# Failed starts per broken bond

The model on my desk is a Si–H bond in a silicon transistor at 77 K, bombarded by the electrons of the drain current. The bond is a ladder of ten equal vibrational steps, and reaching the tenth breaks it. An electron can lift it by one level or, a tenth as often from the bottom, by two. Between hits the vibration relaxes. I vary the current while keeping the electrons' energy distribution fixed, and leave thermal excitation out.

I want a number that has no axis here: how many times does the bond start to climb, and fall back, for each time it breaks?

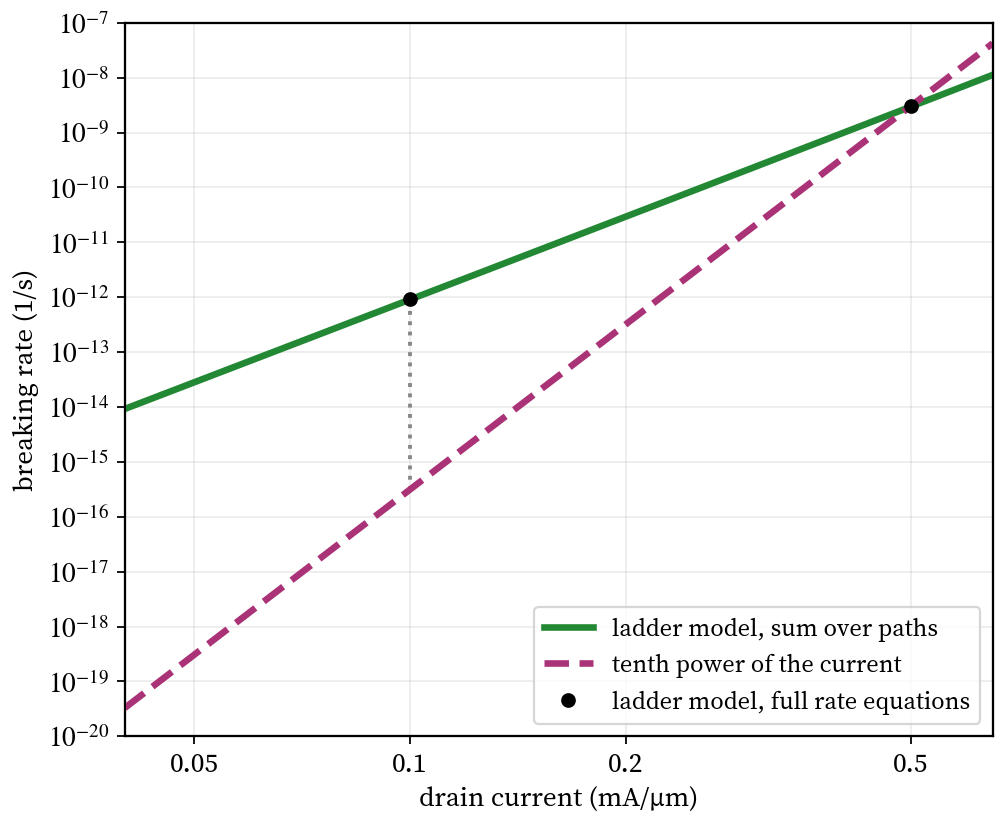

What catches my eye is the dotted line at 0.1 mA/µm. The dashed line has the slope expected if each of the ten levels costs one electron, and it is pinned to the model at the right-hand dot. Moving left from there, the two lines separate steadily, so the dotted line measures a difference in exponent.

Between the two dots the current changes fivefold, which is 0.70 of a decade. So I count the decades along the dotted line and divide by 0.70. The quotient is the number of electrons *saved* out of ten. Misjudging the length by 0.2 decade would shift it by only 0.3, so the nearest whole number is safe.

Why should an exponent count electrons? The bond spends nearly all its time at the bottom, waiting for a first hit. Every later hit must arrive before relaxation does, and the chance of that is proportional to the current. One factor of current for the first hit, one for each later hit.

My explanation for the saving is that successful climbs go almost entirely by double jumps: 0 → 2 → 4 → 6 → 8 → 10. That gives the right slope. The height is a stricter test, because it depends on the actual rates.

**Quick sum at 0.1 mA/µm.** The model's inputs are round assumptions: a relaxation rate of $\gamma=10^{10}\ \mathrm{s^{-1}}$ from level 1, growing in proportion to the level number, and a double-jump rate from the bottom of $u=1.25\times10^5\ \mathrm{s^{-1}}$. Higher up, a harmonic oscillator is easier to excite, so the double jumps speed up too. The chance of jumping on before relaxing is then:

| Level | Jump rate / relaxation rate | Chance |
|---|---|---|
| 2 | $6u/2\gamma$ | $3.75\times10^{-5}$ |
| 4 | $15u/4\gamma$ | $4.69\times10^{-5}$ |
| 6 | $28u/6\gamma$ | $5.83\times10^{-5}$ |
| 8 | $45u/8\gamma$ | $7.03\times10^{-5}$ |

The four chances multiply to $7.2\times10^{-18}$. Times $u$, the rate of starting, that makes

$$R\approx 9.0\times10^{-13}\ \mathrm{s^{-1}}.$$

I put this on the vertical axis and go across to the left-hand dot. It lands on it, as closely as the axis can be read.

For comparison, the route by ten single jumps. Single jumps from the bottom come at $S=10u$, and the same reasoning gives $10\,\gamma\,(S/\gamma)^{10}$, about $10^{-28}\ \mathrm{s^{-1}}$. That is some eight decades below the bottom edge of the plot. So the dashed line borrows the slope of a singles-only ladder, but its height comes from the double jumps.

The reason for such a lopsided contest is in the table. Choosing a double jump over a single one costs a factor of ten at the bottom and less at each level up the route, down to a factor of two at level 8. Needing one more electron costs a factor of thousands or more, because that electron has to beat relaxation. The rare process wins because it asks for fewer lucky arrivals.

**Now the number I wanted.** Count each double jump from the bottom as a start. At 0.1 mA/µm there are $1.25\times10^5$ starts per second. Dividing by the height of the left-hand dot gives about $1.4\times10^{17}$ starts per break. All but one of them come to nothing.

At the right-hand dot the current is five times larger, so there are $6.2\times10^5$ starts per second. Dividing by that dot's height gives about $2\times10^{14}$.

So the bond needs roughly 700 times fewer starts at the higher current. The double-jump route predicts $5^4=625$: four later hits, each five times likelier to come in time. Reading the dots by eye can't separate 625 from 700, but the computed rates can. They give 670.

The small excess has a source. Double jumps alone supply 98% of the full rate at the left-hand dot and 91% at the right-hand one. The rest comes from other routes, mostly ones where two single jumps replace a double. They use an extra electron, so they gain ground as the current rises.

This changes how I read the steepness of the green line. Of all the factors of current in the breaking rate, only one comes from starting more often. The others come from each start having a better chance of being finished.

Note for later: a real Si–H bond has levels that crowd together towards the top, so this electron count belongs to the evenly spaced ladder. The division of rates, starts over breaks, would carry over.